# Leading-edge wall depletion with finite surface reactivity

**Result.** A dilute reactant enters at concentration $C_0$ and flows along a wall that becomes reactive at $x=0$. The wall consumes it at the rate $kC_s$ per unit area, where $C_s(x)$ is the concentration at the wall. For velocity $sy$, constant diffusivity $D$ and fixed $k>0$,

$$\frac{C_s}{C_0}=1-\frac{9^{1/3}}{\Gamma(2/3)}\,\frac{k\,x^{1/3}}{D^{2/3}s^{1/3}}+O(x^{2/3}),\qquad x\to0 .$$

In this boundary-layer model the consumption rate therefore tends to the kinetic value $kC_0$ at the front edge. When streamwise diffusion is also considered, the expansion applies at distances

$$\sqrt{D/s}\;\ll\; x\;\ll\; D^2s/k^3 ,$$

a window that exists if $k\ll\sqrt{Ds}$.

**Premises and conventions.** The flow is steady and isothermal, and no reaction occurs in the gas. The coordinate $y$ points from the wall into the gas, and the shear rate $s$ is constant throughout the depleted layer. Streamwise diffusion is dropped. The deficit $u=C_0-C$ then obeys

$$s\,y\,\frac{\partial u}{\partial x}=D\,\frac{\partial^2u}{\partial y^2},\qquad u(0,y)=0,\qquad u(x,\infty)=0 .$$

The flux into the wall, $q=D\,\partial C/\partial y|_{y=0}=-D\,\partial u/\partial y|_{y=0}$, is counted positive.

## Problem 1. Constant wall flux

Show that a constant flux $q$, starting at $x=0$, produces the wall deficit

$$u_s(x)=A\,q\,x^{1/3},\qquad A=\frac{9^{1/3}}{\Gamma(2/3)\,D^{2/3}s^{1/3}} .$$

**Solution.** Let $J=-D\,\partial u/\partial y$ be the local flux toward the wall. The transport equation becomes $\partial u/\partial x=-(sy)^{-1}\partial J/\partial y$. Differentiation with respect to $y$ and multiplication by $-D$ give

$$\frac{\partial J}{\partial x}=\frac{D}{s}\,\frac{\partial}{\partial y}\!\left(\frac1y\frac{\partial J}{\partial y}\right).$$

The conditions are $J=q$ at the wall, and $J=0$ both far away and at the inlet. Set

$$J=q\,g(\eta),\qquad \eta=y\left(\frac{s}{9Dx}\right)^{1/3}.$$

The left side is $-q\eta g'/(3x)$ and the right side is $q\,(g'/\eta)'/(9x)$. Hence

$$\left(\frac{g'}{\eta}\right)'=-3\eta^2\,\frac{g'}{\eta},\qquad g'=-K\,\eta\,e^{-\eta^3}.$$

With $g(\infty)=0$, integration gives $g(\eta)=K\int_\eta^\infty t\,e^{-t^3}dt$. Since $\int_0^\infty t\,e^{-t^3}dt=\Gamma(2/3)/3$, the condition $g(0)=1$ fixes $K=3/\Gamma(2/3)$.

The wall deficit is the integral of $J/D$ over $y$:

$$u_s=\frac qD\left(\frac{9Dx}{s}\right)^{1/3}\int_0^\infty g\,d\eta .$$

Exchanging the order of integration gives

$$\int_0^\infty g\,d\eta=K\int_0^\infty t^2e^{-t^3}dt=\frac K3=\frac1{\Gamma(2/3)} .$$

Substitution yields $u_s=Aqx^{1/3}$. $\square$

## Problem 2. Flux that varies along the wall

Show that a continuously differentiable flux $q(x)$ for $x>0$, with finite $q(0)$ and integrable derivative, gives

$$u_s(x)=\frac A3\int_0^x\frac{q(\xi)}{(x-\xi)^{2/3}}\,d\xi .$$

**Solution.** The transport equation is linear, and its coefficients do not depend on $x$. A flux increment $dq$ that starts at $\xi$ therefore adds $A(x-\xi)^{1/3}dq$ to the wall deficit downstream. Summing the initial step and all later increments,

$$u_s(x)=A\left[q(0)\,x^{1/3}+\int_0^x q'(\xi)\,(x-\xi)^{1/3}d\xi\right].$$

Integration by parts turns the last integral into

$$-q(0)\,x^{1/3}+\frac13\int_0^x q(\xi)\,(x-\xi)^{-2/3}d\xi .$$

The terms with $q(0)$ cancel, which leaves the stated formula. $\square$

## Problem 3. First-order wall reaction

Let $\theta=C_s/C_0$ and $q=kC_0\theta$. Show that the bounded solution is

$$\theta(x)=\sum_{n=0}^{\infty}\frac{(-\beta x^{1/3})^n}{\Gamma(1+n/3)},\qquad \beta=\Gamma(4/3)\,kA,$$

and deduce the leading-edge expansion.

**Solution.** Problem 2 with $u_s=C_0(1-\theta)$ gives the integral equation

$$\theta(x)=1-\frac{kA}{3}\int_0^x\frac{\theta(\xi)}{(x-\xi)^{2/3}}\,d\xi .$$

Insert $\theta=\sum a_nx^{n/3}$. The beta integral is

$$\int_0^x\frac{\xi^{n/3}}{(x-\xi)^{2/3}}\,d\xi=x^{(n+1)/3}\,\frac{\Gamma(1+n/3)\,\Gamma(1/3)}{\Gamma(1+(n+1)/3)} .$$

Because $\Gamma(1/3)/3=\Gamma(4/3)$, comparison of powers gives $a_0=1$ and

$$a_{n+1}=-\beta\,\frac{\Gamma(1+n/3)}{\Gamma(1+(n+1)/3)}\,a_n .$$

The product of these ratios is $a_n=(-\beta)^n/\Gamma(1+n/3)$. The gamma function in the denominator makes the series converge absolutely for every finite $x$, so the termwise integration is justified.

The bounded solution is unique. The difference $w$ of two bounded solutions satisfies the equation without the term 1. If $|w|\le M$ on the interval from 0 to $x$, then $n$ repeated substitutions give

$$|w(x)|\le M\,\frac{(\beta x^{1/3})^n}{\Gamma(1+n/3)}\longrightarrow0\qquad(n\to\infty).$$

The first terms of the series are

$$\theta=1-kA\,x^{1/3}+\frac{\beta^2x^{2/3}}{\Gamma(5/3)}+O(x).$$

Inserting $A$ gives the leading-edge result. $\square$

## Problem 4. Kinetic control at the front edge

Show that the first-order drop is

$$\Delta=\frac{9^{1/3}}{\Gamma(2/3)}\left(\frac{x}{x_k}\right)^{1/3},\qquad x_k=\frac{D^2s}{k^3},$$

and find the condition under which a kinetically controlled front region is compatible with the neglect of streamwise diffusion.

**Solution.** The group in the expansion is

$$\frac{k\,x^{1/3}}{D^{2/3}s^{1/3}}=\left(\frac{k^3x}{D^2s}\right)^{1/3}=\left(\frac{x}{x_k}\right)^{1/3}.$$

For $x\ll x_k$ the drop is small and the consumption rate $kC_0\theta$ is close to $kC_0$. This is kinetic control.

The two curves of $C_s/C_0$ nearly coincide close to the front edge and separate as $x$ approaches $x_k$, where the first-order result $1-\Delta$ falls below the full series of Problem 3. At $x/x_k$ = 0.1 the first-order value is 0.29, while the series gives 0.57. Plotted against $x/x_k$, both curves hold for any fixed $k$, $D$ and $s$ within the boundary-layer model.

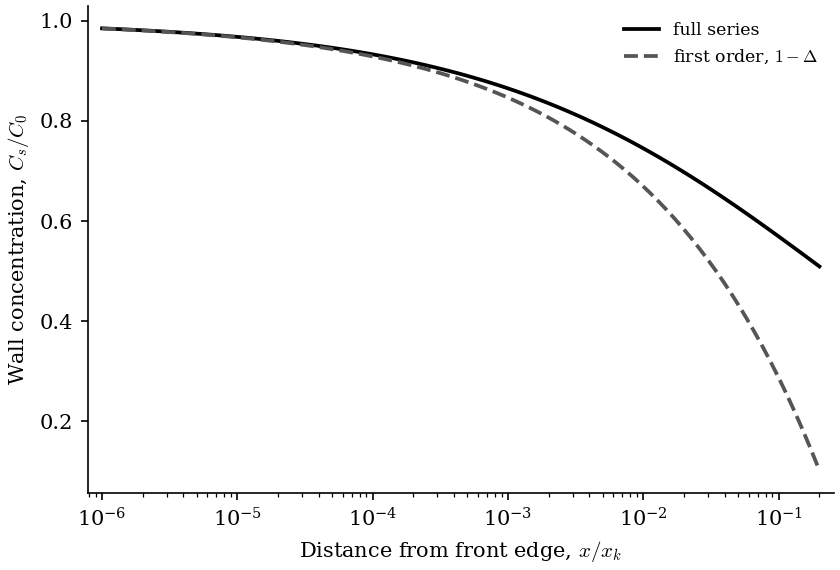

The thickness scale $\delta$ of the depleted layer follows from balancing $s\delta/x$ with $D/\delta^2$, so $\delta=(Dx/s)^{1/3}$. Streamwise and transverse diffusion then have the scale ratio

$$\frac{D/x^2}{D/\delta^2}=\left(\frac{\delta}{x}\right)^2=\left(\frac{\ell}{x}\right)^{4/3},\qquad \ell=\sqrt{D/s}.$$

Dropping streamwise diffusion requires $x\gg\ell$. Both requirements can be met if $\ell\ll x_k$. Since

$$\frac{\ell}{x_k}=\left(\frac{k}{\sqrt{Ds}}\right)^3,$$

the condition is $k\ll\sqrt{Ds}$. The limit $\theta\to1$ as $x\to0$ is a property of the boundary-layer equation; at distances of order $\ell$ the premise behind that equation is lost. $\square$

## Problem 5. Tetraethoxysilane in nitrogen over an oxide-coated wafer

Dilute tetraethoxysilane, of molecular mass 208.33 amu, flows in N₂ over an oxide-coated wafer at 950 K. The reactive surface starts at the wafer's front edge. The model uses an assumed reaction probability per wall collision $\gamma$ of 10⁻⁵, an assumed diffusivity $D$ of 0.5 cm²/s and an assumed shear rate $s$ of 60 s⁻¹. Find the surface concentration at 1 cm and 8 cm from the edge, and check the window of Problem 4.

**Solution.** For a Maxwellian gas at the wall, the Hertz–Knudsen collision flux is $C_s\bar v/4$, with $\bar v=\sqrt{8k_BT/(\pi m)}$. The fraction $\gamma$ reacts, so

$$k=\frac{\gamma}{4}\sqrt{\frac{8k_BT}{\pi m}} .$$

This gives a rate constant $k$ of 0.0777 cm/s. The comparison velocity $\sqrt{Ds}$ is 5.48 cm/s, and the ratio $k/\sqrt{Ds}$ is 0.0142. The two lengths that bound the window are $\ell$, equal to 0.913 mm, and $x_k$, equal to 320 m.

The first-order result $1-\Delta$ and the full series of Problem 3 give:

| Distance from edge (cm) | Drop $\Delta$ | $C_s/C_0$, first order | $C_s/C_0$, full series |
|---|---|---|---|
| 1 | 0.0484 | 0.9516 | 0.9536 |
| 8 | 0.0968 | 0.9032 | 0.9109 |

At 1 cm the scale ratio of streamwise to transverse diffusion is 0.0411; it decreases downstream as $x^{-4/3}$. Both positions lie between $\ell$ and $x_k$.

The local consumption rate is $kC_s$, so the concentration ratios in the table are also the rates relative to $kC_0$. An eightfold distance doubles the first-order drop. At a fixed position $\Delta\propto s^{-1/3}$, so halving this drop requires an eightfold shear rate when $k$ and $D$ stay fixed. These values belong to the model with its assumed $\gamma$, $D$ and $s$. $\square$